VALLEY REPOPULATION IN A THIN (100) SILICON FILM

The statement

A (100) silicon film of thickness W has the electron mobility μ(W) = W M(W), where M is an occupation-weighted ladder factor. The mobility rises on thinning, meaning dμ/dW < 0, exactly when

d ln M/d ln W < −1.

Confinement splits the two ladders by E_c = π²ħ²(1/m_t − 1/m_l)/(2W²). Biaxial tension adds a splitting δ, so that the full splitting is Δ = δ + E_c.

[1] Beside "ladder"

The film normal is z. Two valleys have their long axis along z and form the unprimed ladder, index 2. Four valleys have their long axis in the plane and form the primed ladder, index 4. The bands are parabolic, with m_l along the long axis and m_t across it, and m_l > m_t. Positive δ lifts the primed ladder above the unprimed one; δ and the masses do not depend on W.

The table of masses follows from this geometry:

Unprimed: m_z = m_l; in-plane masses m_t and m_t; density-of-states mass m_d = m_t.
Primed: m_z = m_t; in-plane masses m_t and m_l; density-of-states mass m_d = √(m_t m_l).

[2] Beside "splitting"

The walls are infinitely high, and one subband per ladder is kept. Its energy is π²ħ²/(2m_z W²). The lighter mass along z belongs to the primed ladder, so the primed subband lies higher by E_c. This fixes the order 1/m_t − 1/m_l in the bracket.

[3] Beside "occupation"

Intravalley scattering leaves an electron in its valley and cannot equalise the ladders. A common Fermi level is therefore a separate premise. Let n₂ and n₄ be the sheet densities of the ladders, n = n₂ + n₄ their fixed sum, and p = n₂/n. Temperature T is fixed too.

FIRST ROUTE: GOLDEN RULE AND BOLTZMANN EQUATION

[4] Beside "acoustic scattering"

Longitudinal bulk phonons of wave vector Q and frequency ω = vQ couple through a deformation potential Ξ, equal in both ladders. With mass density ρ, normalisation volume Ω and phonon number N, the squared matrix element for absorption is

Ξ²ħQ²N/(2ρΩω) · |I(q_z)|²,

and for emission N is replaced by N + 1. Here I(q_z) = ∫ψ² exp(iq_z z) dz is the overlap along z. The premise ħω ≪ kT gives 2N + 1 → 2kT/(ħω), where k is Boltzmann's constant. The two processes then add up to

Ξ²kT/(C Ω) · |I(q_z)|², with C = ρv².

The wave vector has cancelled. The matrix element therefore favours no final state on the in-plane energy contour.

[5] Beside the factor W

The sum over q_z is done by Parseval's theorem:

∫|I(q_z)|² dq_z/(2π) = ∫ψ⁴ dz.

For ψ = √(2/W) sin(πz/W) the right side is (4/W²)(3W/8) = 3/(2W). The mass along z does not enter ψ, so both ladders receive the same factor. A thinner film squeezes the electron and raises its scattering rate as 1/W.

[6] Beside "relaxation time"

Scattering preserves spin and valley. The density of final states per area is therefore that of one valley and one spin, ν = m_d/(2πħ²). The golden rule, with ħω dropped from the energy balance, gives

1/τ = (2π/ħ)(Ξ²kT/C)(3/(2W)) ν = 3Ξ²kT m_d/(2ħ³C W).

All states on the final energy contour are equally likely. Their velocities v and −v cancel, so each event erases the mean velocity. Hence τ is also the momentum relaxation time, even on an elliptic contour. It does not depend on energy, because ν does not.

[7] Beside "mobility of a ladder"

In a weak field the Boltzmann equation gives each valley the conductivity

σ_x = e²τ · 2ν ∫⟨v_x²⟩(−∂f/∂E) dE,

where e > 0, f is the Fermi function, E is measured from the subband edge and the factor 2 counts spin. On an elliptic contour ⟨v_x²⟩ = E/m_x. Integration by parts turns ∫E(−∂f/∂E) dE into ∫f dE, so σ_x = e²τ n_v/m_x, with n_v the density in that valley. The filling has dropped out of the mobility eτ/m_x.

Two primed valleys have m_x = m_t and two have m_x = m_l. Their equal populations give the mean inverse mass (1/m_t + 1/m_l)/2. With

B = 2eħ³C/(3Ξ²kT)

the ladder mobilities are μ₂ = B W a₂ and μ₄ = B W a₄, where

a₂ = 1/m_t²,
a₄ = (m_t + m_l)/[2(m_t m_l)^(3/2)].

Each a is the product of 1/m_d and the mean inverse transport mass.

[8] Beside "μ = W M"

Conductivities add, hence μ = pμ₂ + (1 − p)μ₄ = W M with

M = B[p a₂ + (1 − p)a₄].

The weights are populations, since the different relaxation times already sit in a₂ and a₄. Taking logarithms,

d ln μ/d ln W = 1 + d ln M/d ln W.

Both μ and W are positive, so dμ/dW has the sign of the right side. It is negative exactly when d ln M/d ln W < −1. This completes the first derivation of the criterion.

[9] Beside "d ln M", for any filling

Let κ₂ and κ₄ be the derivatives of n₂ and n₄ with respect to the Fermi energy measured from the unprimed edge, at fixed Δ. A change dΔ shifts this Fermi energy by dE_F. Then dn₂ = κ₂dE_F and dn₄ = κ₄(dE_F − dΔ). Fixed n requires dE_F = κ₄dΔ/(κ₂ + κ₄), whence

dp/dΔ = κ₂κ₄/[(κ₂ + κ₄)n].

Since δ is constant and E_c ∝ 1/W², dΔ/d ln W = −2E_c. The slope is

d ln M/d ln W = −2E_c · κ₂κ₄(a₂ − a₄)/{(κ₂ + κ₄)n[p a₂ + (1 − p)a₄]}.

The strain splitting enters through the populations, while the factor in front contains E_c alone.

[10] Beside the same slope, for a dilute film

For Maxwell–Boltzmann statistics κ₂ = n₂/kT and κ₄ = n₄/kT. Define y = n₄/n₂, u = E_c/kT and R = a₂/a₄. Counting valleys and densities of states gives

y = r exp(−δ/kT − u), r = 4√(m_t m_l)/(2m_t) = 2√(m_l/m_t),
R = 2m_l^(3/2)/[√m_t (m_t + m_l)].

With p = 1/(1 + y), M is proportional to (R + y)/(1 + y), and the slope becomes −G with

G = 2u(R − 1)y/[(1 + y)(R + y)].

The criterion now reads G > 1.

SECOND ROUTE: FROZEN RANDOM STRAIN AND VELOCITY MEMORY

[11] Beside "scattering", without phonon numbers

Treat the lattice as a classical elastic field whose dilatation θ costs the energy ∫Cθ²/2 d³r. The Gaussian thermal distribution of θ has the correlation

⟨θ(r)θ(r′)⟩ = (kT/C) δ₃(r − r′),

where δ₃ is the three-dimensional delta function. The electron sees the potential Ξθ. Averaged over the density ψ² along z, it becomes a random potential in the plane with correlation w δ₂(r − r′), where δ₂ is the delta function in the plane and

w = (Ξ²kT/C)∫ψ⁴ dz = 3Ξ²kT/(2C W).

The field is taken as frozen while an electron scatters.

[12] Beside "lifetime"

To lowest order in w, the disorder-averaged electron has the self-energy Σ = w g, where g is the retarded Green function at coincident points. From g = ∫ν dE′/(E − E′ + i0) follows Im g = −πν. An amplitude decaying as exp(−t/2τ) has Im Σ = −ħ/(2τ). Therefore

1/τ = 2πwν/ħ = w m_d/ħ³.

Delta correlation makes all states on the energy contour equally likely, and their velocities v and −v cancel, so the velocity memory decays with this same τ.

[13] Beside "mobility", from equilibrium motion

For a dilute electron gas the diffusion coefficient is the time integral of the equilibrium velocity correlation. In a valley, equipartition gives ⟨v_x²⟩ = kT/m_x, so

D_x = ∫₀^∞ (kT/m_x) exp(−t/τ) dt = kTτ/m_x.

The Einstein relation μ = eD/kT gives eτ/m_x. Inserting w, and averaging over the valleys, yields

μ = (2eħ³C W/(3Ξ²kT)) ⟨1/(m_d m_x)⟩ = B W⟨a⟩.

The bracket is the equilibrium mean over electrons. In the primed ladder the average over the two orientations gives a₄; in the unprimed ladder it gives a₂. Thus M = B⟨a⟩.

[14] Beside "repopulation", from fluctuations

Let ε be the confinement energy of an electron, π²ħ²/(2m_l W²) or π²ħ²/(2m_t W²). A change of ln W changes ε at the rate −2ε. The Boltzmann weight P of a ladder therefore obeys

dP/d ln W = (2/kT)(ε − ⟨ε⟩)P.

The subtraction of ⟨ε⟩ comes from the partition function. Multiplying by a and summing over the ladders gives

d⟨a⟩/d ln W = (2/kT)[⟨aε⟩ − ⟨a⟩⟨ε⟩].

A relative thinning by a small h changes the explicit factor W by −h and changes ⟨a⟩ by the negative of this covariance term times h. The mobility consequently rises exactly when

−(2/kT)[⟨aε⟩ − ⟨a⟩⟨ε⟩]/⟨a⟩ > 1.

The left side is −d ln M/d ln W, so this is the criterion again. For two ladders the covariance is −p(1 − p)(a₂ − a₄)E_c, and the left side is the G of comment 10.

WHAT EACH ROUTE ASSUMES

[15] Beside both routes

Shared premises are parabolic valleys, infinite walls, one subband per ladder, bulk longitudinal acoustic modes, one Ξ, weak elastic intravalley scattering, a weak field and a common Fermi level. Density and temperature stay fixed while W changes.

[16] Beside the first route

It uses quantised phonons with ħω ≪ kT, the golden rule and the linear Boltzmann equation. It admits any degree of filling; the Maxwell–Boltzmann form enters at comment 10.

[17] Beside the second route

It uses a classical frozen strain field, a self-energy of lowest order in w, the velocity correlation and the Einstein relation for a dilute gas. Its covariance formula assumes Maxwell–Boltzmann weights.

THE STRAINED FILM

[18] Beside the numbers

Take T = 300 K and δ = 100 meV. The model masses are assumed: m_l = 0.9 m₀ and m_t = 0.2 m₀, with m₀ the free-electron mass. They give R = 3.47 and r = 4.24. For the absolute mobility, C is set equal to C11 = 165.64 GPa (compiled value, Oses 2018) for all phonon directions, and Ξ = 10 eV is assumed. The constants C and Ξ cancel from G. The following mobilities are those of this dilute model film.

W = 3 nm: E_c = 162 meV; y = 1.65 × 10⁻⁴; G = 0.00148; μ = 1760 cm²/(V s).
W = 4 nm: E_c = 91.4 meV; y = 0.00258; G = 0.0130; μ = 2350 cm²/(V s).

At both thicknesses G < 1, and the thinner film has the lower mobility. Tension has already emptied most of the primed ladder, so thinning has few electrons left to move.

[19] Beside "is there another thickness where it rises?"

Two sampled thicknesses do not settle the question. At fixed δ, y falls as u grows, and

d ln G/du = 1/u − 1 + y/(1 + y) + y/(R + y).

Every term that varies here decreases with u. Hence ln G is concave, and G has a single maximum. For δ = 100 meV that maximum is 0.0446, below 1. The model mobility therefore falls on thinning at every W.

[20] Beside "what strain would permit a rise?"

At the border the maximum of G equals 1. Setting the derivative in comment 19 to zero gives

1/u = (R − y²)/[(1 + y)(R + y)].

The condition G = 1 gives u = (1 + y)(R + y)/[2(R − 1)y]. Eliminating u leaves y² + 2(R − 1)y − R = 0, whose positive root is

y* = 1 − R + √[(R − 1)² + R].

The corresponding u* follows from G = 1, and the border splitting is

δ* = kT[ln(r/y*) − u*].

For the assumed masses δ* = −6.20 meV. At given y, u = ln(r/y) − δ/kT, so raising δ lowers G. Consequently a range of thickness with rising mobility exists exactly when δ < δ*. Here δ* is negative: even the unstrained model film has no rise, its largest G being 0.891. The added tensile splitting moves the film further from the border.

[21] Beside the sign of δ

Reverse the sign and assume a contrast film with δ = −100 meV and all else unchanged. Its largest G is 2.96. The two solutions of G = 1 lie at W = 2.74 nm and W = 4.34 nm, and the mobility rises on thinning between them. From W = 4 nm to W = 3 nm it changes from 920 to 1420 cm²/(V s).

The reversed strain first holds electrons in the low-mobility primed ladder. Confinement then overcomes δ and returns them to the unprimed ladder. A large δ of this sign delays the transfer to a larger E_c, where a given relative thinning changes the splitting by more energy.

The tensile film with δ = 100 meV, the unstrained film and the contrast film with δ = −100 meV are compared by their mobility μ as a function of W, at T = 300 K and with the same assumed masses and Ξ and the same C. Only the contrast film gains mobility on thinning, and only between the two marked solutions of G = 1. The tensile mobility falls almost in proportion to W, while the unstrained one falls slowly at first and faster in the thinnest films.

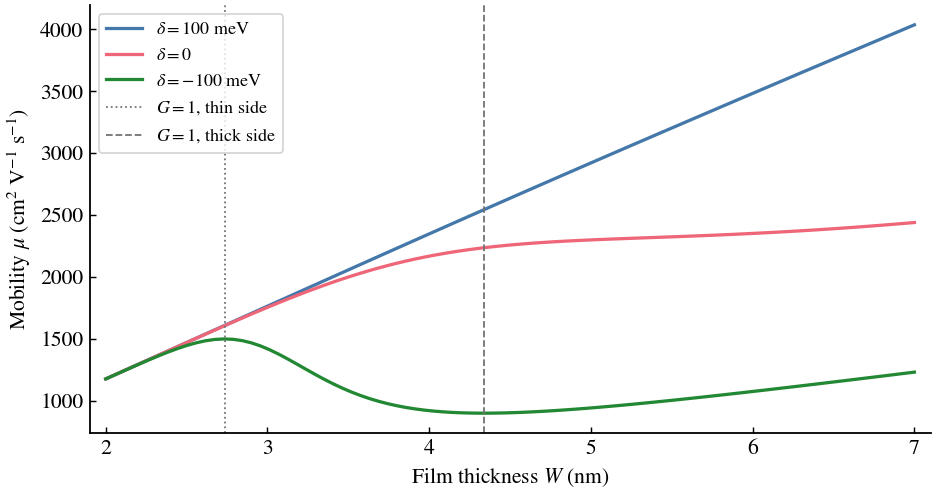

[22] Beside "large enough E_c"

For positive y, the inequality y + R/y ≥ 2√R gives

(1 + y)(R + y)/y ≥ (1 + √R)².

It follows that G ≤ 2u(√R − 1)/(√R + 1). A rise therefore requires

E_c > kT(√R + 1)/[2(√R − 1)],

which is 1.66 kT for the assumed masses. This condition is necessary for every δ, but it is not sufficient: the tensile film satisfies it at both listed thicknesses.

[23] Beside "one subband per ladder"

The second unprimed subband lies 3π²ħ²/(2m_l W²) above the first. This is less than E_c when m_l > 4m_t, which the assumed masses satisfy. For δ ≥ 0 the omitted subband thus lies below the retained primed one at every W. One subband per ladder is then a truncation by premise, and the energy order does not supply it.

At W = 3 nm the omitted subband would hold 0.00457 electrons per electron in the first unprimed subband. In the tensile film that exceeds the primed ratio y. The thresholds and mobilities above belong to the two-subband model.

[24] Beside "rises", for a finite step

Thinning from W_a to W_b multiplies the mobility by (W_b/W_a)(M_b/M_a). Since M lies between B a₄ and B a₂, the second factor is below R for any two partly populated films. If W_a/W_b ≥ R, the mobility after the step is lower than before it, even when the path crosses a range of rising mobility. The derivative decides the direction of a small step; a finite step raises the mobility exactly when M_b/M_a > W_a/W_b.